# Substrate consumption and pit depth in oxide desorption

A gallium oxide film on GaAs can leave the surface as the volatile suboxide Ga₂O if additional gallium is available. When the substrate provides this gallium, GaAs is consumed. The mean loss follows from an atom balance, and the pit depth follows from the area over which the loss is spread.

## Premises and conventions

1. The oxide is a uniform film of thickness $h$ and composition Ga₂O₃. It is removed completely.
2. All oxygen leaves as Ga₂O. All arsenic released from consumed GaAs leaves as As₂.
3. No gallium metal remains, and no GaAs is deposited during the process.
4. Gallium released at one place can reach oxide at any other place within the averaging area $A$. The atom balance therefore holds for $A$ as a whole, even if the substrate is attacked in a small part of it.

The volumes per formula unit are $v_{\rm ox}$ for Ga₂O₃ and $v_{\rm s}$ for GaAs. The molar volumes are $V_{\rm ox}=N_{\rm A}v_{\rm ox}$ and $V_{\rm s}=N_{\rm A}v_{\rm s}$, so both kinds of volume have the same ratio. Depth $z$ is counted positive into the substrate, from the original flat interface between oxide and GaAs. All areas are projected onto this interface.

## Step 1: the atom balance

Let $x$ gallium atoms per Ga₂O₃ unit be supplied from a source and leave in Ga₂O. The case without a source is $x=0$. The reaction has three unknown coefficients:

$$
\mathrm{Ga_2O_3}+x\,\mathrm{Ga}+a\,\mathrm{GaAs}\rightarrow b\,\mathrm{Ga_2O}+c\,\mathrm{As_2}.
$$

Each element gives one equation:

- oxygen: $3=b$
- gallium: $2+x+a=2b$
- arsenic: $a=2c$

The oxygen equation fixes $b=3$. The gallium equation then gives $a=6-2-x=4-x$, and the arsenic equation gives $c=(4-x)/2$. Since GaAs is not deposited, $a\ge 0$, which requires $0\le x\le 4$.

Without supplied gallium the reaction is

$$
\mathrm{Ga_2O_3}+4\,\mathrm{GaAs}\rightarrow 3\,\mathrm{Ga_2O}+2\,\mathrm{As_2}.
$$

The factor 4 has a direct meaning. Three Ga₂O molecules carry away six gallium atoms. The oxide unit contains two of them, and the substrate must provide the other four.

## Step 2: from formula units to mean thickness

The oxide film has volume $hA$ and contains $hA/v_{\rm ox}$ formula units. With $x=0$, each unit consumes four GaAs units, so the number of GaAs units lost is

$$
N_{\rm s}=\frac{4hA}{v_{\rm ox}}.
$$

Their volume is $N_{\rm s}v_{\rm s}$. Division by $A$ gives the mean consumed thickness:

$$
\boxed{\;\bar z=\frac{N_{\rm s}v_{\rm s}}{A}=4h\,\frac{v_{\rm s}}{v_{\rm ox}}=4h\,\frac{V_{\rm s}}{V_{\rm ox}}\;}
$$

The desorption rate does not enter this total. Let $J(t)$ be the number of oxide units removed per area and time. The substrate then recedes at the mean rate $4v_{\rm s}J(t)$. Complete removal means $\int_0^\infty J\,dt=h/v_{\rm ox}$, so

$$
\int_0^\infty 4v_{\rm s}J(t)\,dt=4h\,\frac{v_{\rm s}}{v_{\rm ox}}.
$$

For instance, $J(t)=(kh/v_{\rm ox})e^{-kt}$ with a rate constant $k>0$ satisfies the condition for complete removal. The constant $k$ cancels in the integral. Under the stated premises, a change of the heating schedule does not change the mean thickness of the loss.

## Step 3: from mean thickness to pit depth

Let $z(\mathbf r)\ge 0$ be the local depth after desorption. The consumed volume is the integral of this depth:

$$
\int_A z(\mathbf r)\,d^2r=\bar z A.
$$

Now let the attack be confined to pits whose openings cover the area $fA$, with $0<f\le 1$. Outside the pits $z=0$, so the whole integral comes from the pit area. The mean depth within the pits is

$$
\boxed{\;D=\frac{1}{fA}\int_{\rm pits}z(\mathbf r)\,d^2r=\frac{\bar z}{f}=\frac{4h}{f}\,\frac{V_{\rm s}}{V_{\rm ox}}\;}
$$

The number of pits and their individual widths do not appear. At fixed $h$, halving the covered fraction doubles the mean pit depth.

### Deepest point of pyramidal pits

The deepest point depends on the pit shape. Consider identical inverted square pyramids with opening side $\ell$ and apex depth $H$. At depth $z$ the side has shrunk to $\ell(1-z/H)$, so the volume of one pit is

$$
\int_0^H \ell^2\left(1-\frac zH\right)^2dz=\frac{\ell^2H}{3}.
$$

Division by the opening area $\ell^2$ gives the mean depth $D=H/3$. Therefore

$$
H=3D=\frac{3\bar z}{f}.
$$

### Roughness of flat-bottomed pits

For pits of equal depth with vertical walls and flat bottoms, the surface has two levels. A fraction $f$ lies at depth $\bar z/f$, and a fraction $1-f$ lies at depth zero. The mean square deviation from the mean depth $\bar z$ is

$$
\sigma^2=f\left(\frac{\bar z}{f}-\bar z\right)^2+(1-f)\bar z^2.
$$

The first term equals $\bar z^2(1-f)^2/f$. Adding the second term gives

$$
\sigma^2=\bar z^2\,\frac{(1-f)^2+f(1-f)}{f}=\bar z^2\,\frac{1-f}{f},
\qquad
\sigma=\bar z\sqrt{\frac{1-f}{f}}.
$$

For $f=1$ the substrate recedes uniformly and $\sigma=0$. The mean loss $\bar z$ is the same as for pits.

## Step 4: replacing the substrate loss with supplied gallium

With $x$ supplied gallium atoms per oxide unit, Step 1 replaces the factor 4 by $4-x$. The mean loss becomes

$$
\bar z(x)=(4-x)\,h\,\frac{v_{\rm s}}{v_{\rm ox}},\qquad 0\le x\le 4.
$$

At $x=4$ the reaction contains no GaAs:

$$
\mathrm{Ga_2O_3}+4\,\mathrm{Ga}\rightarrow 3\,\mathrm{Ga_2O}.
$$

The mean loss is then zero. Since the local depth cannot be negative under premise 3, a zero mean implies that no pits form.

The film contains $h/v_{\rm ox}$ oxide units per area. The required number of reacting gallium atoms per area is therefore

$$
n_{\rm Ga}=\frac{4h}{v_{\rm ox}}=\frac{\bar z(0)}{v_{\rm s}}.
$$

The second form links the dose to a growth calibration. Suppose that a gallium source gives a GaAs growth rate $g$ when every arriving gallium atom is incorporated. One GaAs unit contains one gallium atom, so the arriving gallium flux is $g/v_{\rm s}$. If every atom of the same flux reacts with the oxide, the supply time is

$$
t_{\rm Ga}=\frac{n_{\rm Ga}}{g/v_{\rm s}}=\frac{\bar z(0)}{g}.
$$

If a fraction $\eta$ of the arriving atoms reacts and the rest leaves the surface, the supply time at the same flux is $t_{\rm Ga}/\eta$.

## Numerical illustration

Take a Ga₂O₃ film of thickness $h=$ 1 nm on GaAs, with pits covering 10 percent of the area. The model uses the assumed formula-unit volumes $v_{\rm s}=$ 0.045 nm³ and $v_{\rm ox}=$ 0.055 nm³. It also uses an assumed calibrated growth rate $g=$ 0.1 nm/s. The results below belong to this model.

The mean substrate loss without supplied gallium is

$$
\bar z=4h\,\frac{v_{\rm s}}{v_{\rm ox}}=3.27\ \text{nm}.
$$

Confinement to the pits gives the mean pit depth

$$
D=\frac{\bar z}{f}=32.7\ \text{nm}.
$$

The remaining formulas give the following values:

| Quantity | Formula | Value |
|---|---|---|
| Apex depth, pyramidal pits | $3\bar z/f$ | 98.2 nm |
| Rms roughness, flat-bottomed pits of equal depth | $\bar z\sqrt{(1-f)/f}$ | 9.82 nm |
| Gallium dose that replaces the loss | $4h/v_{\rm ox}$ | 7.27 × 10¹⁵ cm⁻² |
| Supply time if every atom reacts | $\bar z/g$ | 32.7 s |

The two pit shapes are alternatives with the same consumed volume. The last two rows describe the case $x=4$, in which the supplied gallium replaces the entire substrate contribution and both the mean loss and the pit depth are zero.

Depth below the original interface is plotted against the covered fraction $f$ for $h=$ 1 nm without supplied gallium, with the assumed formula-unit volumes unchanged. The mean pit depth and the apex depth of pyramidal pits both fall as $1/f$, while the mean loss stays at 3.27 nm. At full coverage the mean pit depth meets the mean loss, but the apex of the pyramids remains three times deeper.

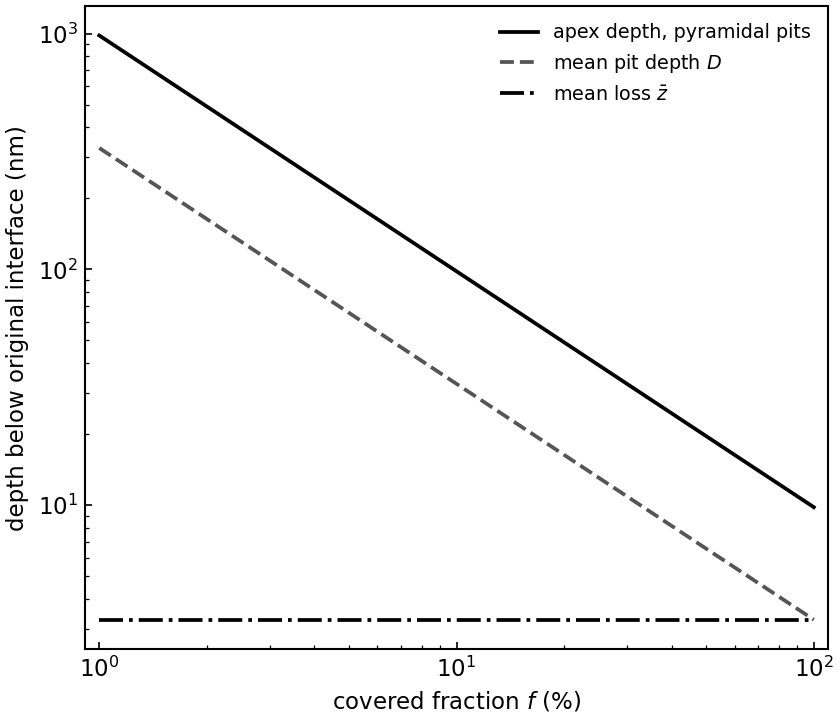

